# Why does the hyperdynamics clock $\sum\Delta t\,e^{\beta\Delta V}$ measure the physical time?

## Question

I want to follow a vacancy in Ni at 500 K without integrating through all the vibrations between two jumps. The hyperdynamics recipe is to add a bias potential $\Delta V\ge 0$ that vanishes on the boundary of the current well, run thermostatted molecular dynamics on $V+\Delta V$, and advance a clock by $\Delta t\,e^{\beta\Delta V}$ instead of $\Delta t$ at every step.

The biased trajectory is not the physical trajectory, so in what sense does this clock show the physical time? How can one factor correct all exits at once when their barriers differ? Could I just as well multiply the run time by the exponential of the mean bias? I would like a derivation with its assumptions stated, and numbers for the gain and for the noise of the clock.

## Answer

The clock reproduces the statistics of the exits from the well: which exit is taken, and how long the system waits for it. A transition-state rate is an integral over a dividing surface divided by an integral over the well. The bias leaves every surface integral unchanged and reduces the one well integral that all exits share. The clock measures that reduction during the run.

### Notation and premises

Use mass-weighted coordinates $x=(x_1,\dots,x_n)$, in which each displacement is multiplied by the square root of its atom's mass, so that the kinetic energy is $\tfrac12|\dot x|^2$. Let $\beta=1/k_BT$. The well is a region $A$ of configuration space. Its boundary is divided into surfaces $S_j$, each leading to a neighbouring state $j$.

The label $b$ marks quantities that belong to the biased potential $V+\Delta V$. The configurational partition functions of the well are

$$Z=\int_A e^{-\beta V}\,d^nx,\qquad Z_b=\int_A e^{-\beta(V+\Delta V)}\,d^nx .$$

The clock weight and the biased average over the well are

$$w(x)=e^{\beta\Delta V(x)},\qquad \langle f\rangle_b=\frac1{Z_b}\int_A f\,e^{-\beta(V+\Delta V)}\,d^nx .$$

The premises are these.

1. **Canonical, ergodic dynamics.** The nuclei are classical. On either potential the thermostatted motion has continuous velocities, is ergodic, and samples the canonical distribution at temperature $T$. The system is finite, so it returns to $A$ again and again. The configurations at the time steps are taken as samples of this motion, with no integration error and no missed crossing of the boundary.
2. **Admissible bias.** $\Delta V$ is a continuous, bounded, time-independent function of the positions, with $\Delta V\ge0$ in $A$ and $\Delta V=0$ on every $S_j$. While treating this one well, we set $\Delta V=0$ outside it.
3. **Transition-state theory (TST) on both potentials.** Every outward crossing of $S_j$ is a transition to state $j$. There are no recrossings, with or without the bias.
4. **Loss of memory.** A visit to $A$ can be cut into statistically independent blocks of duration $\tau_0$, each of which samples the canonical distribution within $A$. A block ends the visit through $S_j$ with a probability equal to $\tau_0$ times the rate of that exit, independently of the past and of the values of $w$ in the block. This holds on both potentials.

Steps 1 to 4 use premises 1 to 3 and give the rates, the branching ratios and the mean time. Step 5 adds premise 4 and gives the distribution of the times.

### Step 1. The rate of one exit

Take an element $dS$ of $S_j$, and let $v$ be the velocity component along its outward normal. The configurations that cross this element outward during a short time $\delta t$ have $v>0$ and lie in a layer of volume $v\,\delta t\,dS$. Given that the system is in $A$, the probability density of positions in this layer is $e^{-\beta V}/Z$.

In the canonical distribution the velocities are independent of the positions. In mass-weighted coordinates the component along any unit vector is Gaussian with variance $1/\beta$. The velocity average is therefore the same at every point of the surface:

$$\frac{\int_0^\infty v\,e^{-\beta v^2/2}\,dv}{\int_{-\infty}^{\infty}e^{-\beta v^2/2}\,dv}=\frac{1/\beta}{\sqrt{2\pi/\beta}}=\frac1{\sqrt{2\pi\beta}} .$$

Integrating over $S_j$ and dividing by $\delta t$ gives the number of outward crossings per unit time spent in $A$. By premise 3 this is the transition rate:

$$k_j=\frac{1}{\sqrt{2\pi\beta}}\;\frac{1}{Z}\int_{S_j}e^{-\beta V}\,dS .\tag{1}$$

The bias depends on positions and leaves the velocity distribution unchanged, so the same argument on the biased potential gives

$$k_j^b=\frac{1}{\sqrt{2\pi\beta}}\;\frac{1}{Z_b}\int_{S_j}e^{-\beta(V+\Delta V)}\,dS .\tag{2}$$

### Step 2. One factor for all exits

Divide (2) by (1):

$$\frac{k_j^b}{k_j}=\frac{Z}{Z_b}\,g_j,\qquad g_j=\frac{\int_{S_j}e^{-\beta V}e^{-\beta\Delta V}\,dS}{\int_{S_j}e^{-\beta V}\,dS}.\tag{3}$$

Everything that distinguishes one exit from another, including its barrier height, sits in $g_j$. By premise 2, $\Delta V=0$ on $S_j$, so the two surface integrals coincide and $g_j=1$. Hence

$$k_j^b=B\,k_j\quad\text{for every }j,\qquad B\equiv\frac{Z}{Z_b}.\tag{4}$$

Summing over exits, the total rates $K=\sum_jk_j$ and $K_b=\sum_jk_j^b$ obey $K_b=BK$. The factor $B$, called the boost, cancels from the branching ratios:

$$p_j^b=\frac{k_j^b}{K_b}=\frac{k_j}{K}=p_j .\tag{5}$$

### Step 3. The boost is an average over the biased run

Insert $1=e^{\beta\Delta V}e^{-\beta\Delta V}$ into the definition of $Z$:

$$Z=\int_A e^{\beta\Delta V}\,e^{-\beta(V+\Delta V)}\,d^nx=Z_b\,\langle e^{\beta\Delta V}\rangle_b .$$

Together with (4) this gives

$$\boxed{\,B=\frac{Z}{Z_b}=\langle e^{\beta\Delta V}\rangle_b,\qquad k_j=\frac{k_j^b}{\langle e^{\beta\Delta V}\rangle_b}\,}\tag{6}$$

Both quantities on the right of the second equation belong to the biased run, so neither partition function has to be evaluated. In terms of the well free energies $F=-k_BT\ln Z$ and $F_b=-k_BT\ln Z_b$, the boost is $B=e^{\beta(F_b-F)}$.

The exponential is strictly convex, so Jensen's inequality and $\Delta V\ge0$ give

$$B\ \ge\ e^{\beta\langle\Delta V\rangle_b}\ \ge\ 1 .\tag{7}$$

The sign condition on the bias thus ensures that no exit is slowed down. The first inequality is strict unless $\Delta V$ is constant in $A$, and a continuous bias that is constant in $A$ and zero on its boundary is zero throughout. For any nonzero admissible bias, the exponential of the mean bias therefore underestimates the boost.

### Step 4. The clock is unbiased

The duration of a visit and the values of $w$ met during it come from the same trajectory, so we cannot assume without further premises that the mean of their product factorises. The ergodic theorem avoids the need to do so.

Follow one long biased trajectory of duration $t_{\rm run}$, which visits $A$ many times. Let $\Pi_b$ be the canonical probability of being in $A$ on the biased potential. Define the clock time accumulated in the well as

$$t=\sum_{i:\;x(t_i)\in A}\Delta t\;e^{\beta\Delta V(x(t_i))},\qquad t_i=i\,\Delta t .\tag{8}$$

By premise 1, each $x(t_i)$ is a sample of the biased canonical distribution. Each step of the run therefore contributes $\Delta t\,\Pi_b\langle w\rangle_b=\Delta t\,\Pi_bB$ on average, so replacing a time integral by the sum (8) introduces no bias.

Let $N_j$ be the number of exits through $S_j$, and $N=\sum_jN_j$ the number of completed visits. The ergodic theorem, applied separately to the clock and to the count of crossings, gives for $t_{\rm run}\to\infty$

$$\frac{t}{t_{\rm run}}\to\Pi_bB,\qquad \frac{N_j}{t_{\rm run}}\to\Pi_b\,k_j^b .$$

The factor $\Pi_b$ cancels from the ratios, and (4) and (5) turn them into

$$\boxed{\,\frac{N_j}{t}\to k_j,\qquad \frac{N_j}{N}\to p_j,\qquad \frac{t}{N}\to\frac1K\,}\tag{9}$$

Here $t/N$ is the mean clock reading per visit. The same argument with $\Delta V=0$ shows that the mean physical residence time is $1/K$. The two means are equal, which is the sense in which the clock is unbiased.

The integrated time spent in the well approaches $\Pi_bt_{\rm run}$. The clock time per unit of integrated time in the well therefore approaches $B=Z/Z_b$.

The derivation also shows what premises 2 and 3 protect against. If a constant bias $\delta>0$ were left on $S_j$, equation (3) would give $g_j=e^{-\beta\delta}$. The count $N_j/t$ would then approach $e^{-\beta\delta}k_j$, and the clock would not repair this error.

Similarly, suppose that a fraction $\kappa_j$ of the outward crossings were true transitions on $V$, and a fraction $\kappa_j^b$ on $V+\Delta V$. The run would yield $\kappa_j^bk_j$ transitions per unit clock time, against the physical rate $\kappa_jk_j$. Premise 3 makes these agree by setting both fractions to 1, which is why it is stated for both potentials.

### Step 5. The distribution of the clock readings

Now use premise 4. Each block of a biased visit ends the visit with probability $u=K_b\tau_0<1$. The number $M$ of blocks in a visit is then geometric:

$$\Pr(M=m)=u(1-u)^{m-1},\qquad \mathbb E[M]=\frac1u,\qquad \operatorname{Var}M=\frac{1-u}{u^2}.$$

The last block leads through $S_j$ with probability $k_j^b\tau_0/u=p_j$. The choice of exit is thus independent of $M$ and of the clock reading.

Let $\theta$ be the clock increment of one block, with mean $\mu=B\tau_0$ and variance $\sigma^2$. It is a sum of terms $\Delta t\,w$. By the Cauchy–Schwarz inequality, the covariance of any two values of $w$ is at most the variance of one of them. Hence

$$\frac{\sigma^2}{\mu^2}\le r,\qquad r\equiv\frac{\langle w^2\rangle_b}{B^2}-1 .\tag{10}$$

The clock reading $\Theta$ of a visit is the sum of $M$ independent increments. Conditioning on $M$ gives

$$\mathbb E[\Theta]=\frac{\mu}{u}=\frac1K,\qquad \operatorname{Var}\Theta=\frac{\sigma^2}{u}+\mu^2\,\frac{1-u}{u^2}.$$

The mean agrees with (9). Dividing the variance by the squared mean and using (10),

$$1-u\ \le\ \frac{\operatorname{Var}\Theta}{\mathbb E[\Theta]^2}=1-u+u\,\frac{\sigma^2}{\mu^2}\ \le\ 1-u+ur .\tag{11}$$

An exponential distribution has the value 1 for this ratio. The term $u\sigma^2/\mu^2$ is the noise that the fluctuating weight adds.

For the whole distribution, take $z\ge0$ and define $\varphi=\mathbb E[e^{-zK\theta}]$. Note that $K\mu=KB\tau_0=u$. The inequalities $1-y\le e^{-y}\le1-y+y^2/2$ for $y\ge0$, together with (10), give

$$\varphi=1-zu+R,\qquad 0\le R\le\tfrac12z^2u^2(1+r).$$

A visit of $m$ blocks contributes $\varphi^m$ to the Laplace transform of $K\Theta$. Summing the geometric series,

$$\mathbb E[e^{-zK\Theta}]=\sum_{m=1}^\infty u(1-u)^{m-1}\varphi^m=\frac{u\varphi}{1-(1-u)\varphi}=\frac{\varphi}{\varphi+z-R/u}.$$

When $u(1+r)\to0$, we have $\varphi\to1$ and $R/u\to0$, so the transform tends to $1/(1+z)$. This is the transform of the exponential distribution with unit mean. By the continuity theorem for Laplace transforms,

$$\Pr(\Theta>s,\ \text{exit } j)\to p_j\,e^{-Ks}\qquad\text{as}\qquad K_b\tau_0(1+r)\to0 .\tag{12}$$

The physical dynamics is the special case $w=1$, $r=0$, with a block exit probability $K\tau_0\le u$. It therefore has the same limit. Giving each new well its own admissible bias repeats the argument, and in this limit the sequence of states and clock times is the same continuous-time Markov chain as the physical one.

Premises 1 to 3 thus give the correct mean time. Exponentially distributed individual readings follow when premise 4 holds and $K_b\tau_0(1+r)\ll1$ as well.

### Numerical illustration: a model vacancy in Ni at 500 K

**The model.** A vacancy in an fcc lattice has twelve nearest neighbours. Keep one mass-weighted coordinate $x_j$ for each, its displacement toward the vacancy, and assume a harmonic well cut off by planar dividing surfaces:

$$V=\tfrac12\omega^2\sum_{j=1}^{12}x_j^2,\qquad A=\{x_j<a_j\ \text{for all }j\},\qquad E_j=\tfrac12\omega^2a_j^2 .$$

The surface $S_j$ is the face $x_j=a_j>0$, and $E_j$ is its barrier. Premises 1 to 4 are assumed for this model.

I assume that $\nu=\omega/2\pi$ equals the Debye frequency $k_BT_D/h$. The compiled Debye temperature of Ni, $T_D$ = 450 K (listed by Wikipedia), gives $\nu$ = 9.38 THz.

To have unequal exits, as in a cell strained along [001], I assume a barrier of 1.00 eV for the four jumps within the (001) plane and 1.05 eV for the other eight. The results below belong to this model and are not measured properties of Ni.

**The physical rates.** Each coordinate contributes a factor $(2\pi/\beta\omega^2)^{1/2}\,\Phi_j$ to $Z$, where

$$\Phi_j=1-\tfrac12\operatorname{erfc}\sqrt{\beta E_j}$$

accounts for the cutoff. Thus

$$Z=Z_0(1-\eta),\qquad Z_0=\left(\frac{2\pi}{\beta\omega^2}\right)^{6},\qquad \eta=1-\prod_{j=1}^{12}\Phi_j .$$

In (1), the eleven coordinates that run along $S_j$ cancel between the surface integral and $Z$, leaving

$$k_j=\frac{e^{-\beta E_j}}{\sqrt{2\pi\beta}\,\sqrt{2\pi/\beta\omega^2}\;\Phi_j}=\frac{\nu\,e^{-\beta E_j}}{\Phi_j}.\tag{13}$$

**The bias.** Fill the well to a level $E_f$:

$$\Delta V=\max(E_f-V,\,0).$$

I assume $E_f$ = 0.80 eV, which is below both barriers. On $S_j$ we have $V\ge E_j>E_f$, so the bias vanishes on all twelve faces and premise 2 is satisfied.

**The boost.** Put $y=\beta V$ and $\varepsilon=\beta E_f$. In twelve dimensions the volume enclosed by a surface of constant $y$ is proportional to $y^6$. For an integral over all space this gives

$$\int f(\beta V)\,d^{12}x=Z_0\int_0^\infty\frac{y^5}{5!}\,f(y)\,dy ,$$

where the constant is fixed by the case $f=e^{-y}$. Repeated integration by parts gives the tail integrals

$$Q_m(y_0)\equiv\int_{y_0}^\infty\frac{y^m}{m!}\,e^{-y}\,dy=e^{-y_0}\sum_{l=0}^m\frac{y_0^{\,l}}{l!}.$$

The biased Boltzmann factor is $e^{-\varepsilon}$ for $y<\varepsilon$ and $e^{-y}$ for $y>\varepsilon$. The region $y<\varepsilon$ lies inside $A$, so restricting the integral to $A$ removes the same amount $Z_0\eta$ as it does for $Z$. Therefore

$$\frac{Z_b}{Z_0}=e^{-\varepsilon}\frac{\varepsilon^6}{6!}+Q_5(\varepsilon)-\eta=Q_6(\varepsilon)-\eta ,\qquad B=\frac{1-\eta}{Q_6(\varepsilon)-\eta}.\tag{14}$$

With $\varepsilon$ = 18.57, $Q_6(\varepsilon)$ = 7.04 × 10⁻⁴ and $\eta$ = 3.1 × 10⁻¹¹, the boost is $B$ = 1420. Equations (13) and (4) give the rates per exit:

| Exits | Barrier (eV) | $k_j$ (1/s) | $k_j^b$ (1/s) | Share of all jumps, physical | Share of all jumps, biased |
|---|---|---|---|---|---|
| 4 in the plane | 1.00 | 781 | 1.11 × 10⁶ | 0.615 | 0.615 |
| 8 out of the plane | 1.05 | 245 | 3.48 × 10⁵ | 0.385 | 0.385 |

The mean physical residence time is $1/K$ = 1.97 × 10⁻⁴ s. The biased run leaves the well after a mean integrated time $1/K_b$ = 139 ns, and its mean clock reading is $B/K_b=1/K$. With an assumed time step of 2 fs, one jump takes on average 6.93 × 10⁷ steps instead of 9.84 × 10¹⁰.

**The exponential of the mean bias.** Since $\beta\Delta V=\varepsilon-y$ in the filled region,

$$\beta\langle\Delta V\rangle_b=\frac{e^{-\varepsilon}}{Q_6(\varepsilon)-\eta}\int_0^\varepsilon(\varepsilon-y)\,\frac{y^5}{5!}\,dy=\frac{e^{-\varepsilon}\,\varepsilon^7/7!}{Q_6(\varepsilon)-\eta}.$$

This equals 1.85, so $e^{\beta\langle\Delta V\rangle_b}$ = 6.37. Using it in place of $B$ would make the times too short by a factor of 223, in the direction required by (7).

The boost $B$ and the exponential of the mean bias both start from 1, but they separate by orders of magnitude as the well is filled. The figure shows them on a logarithmic scale against the fill level $E_f$, up to just below the lower barrier of 1.00 eV, with the barriers and $T$ = 500 K held fixed. The vertical line marks the assumed level of 0.80 eV, where they are 1420 and 6.37.

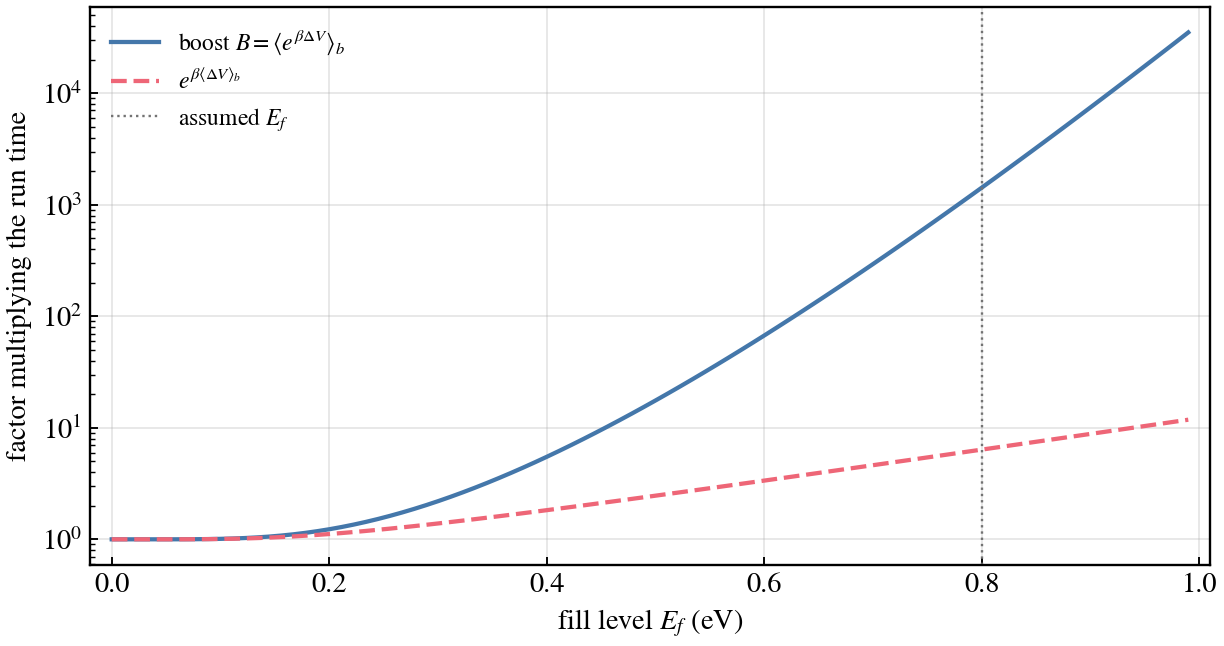

**The noise of the clock.** The product of $w^2$ and the biased Boltzmann factor is $e^{\varepsilon-2y}$ for $y<\varepsilon$ and $e^{-y}$ for $y>\varepsilon$. Changing the variable to $2y$ in the first region gives

$$\langle w^2\rangle_b=\frac{2^{-6}e^{\varepsilon}\,[1-Q_5(2\varepsilon)]+Q_5(\varepsilon)-\eta}{Q_6(\varepsilon)-\eta}.$$

From (10), $r$ = 1270, so the standard deviation of the weight at a single step is 35.7 times its mean. For an assumed block length $\tau_0$ = 2 ps, the exit probability per block is $u$ = 1.44 × 10⁻⁵. The small parameter in (12) is then $u(1+r)$ = 0.018.

By (11), the ratio of the variance of the clock reading to its squared mean is at most 1.018, against 1 for an exponential waiting time. In this model the bias shortens the run by a factor of 1420, preserves the branching ratios and the mean waiting time, and leaves the standard deviation of the waiting time at most 0.91 % above the exponential value.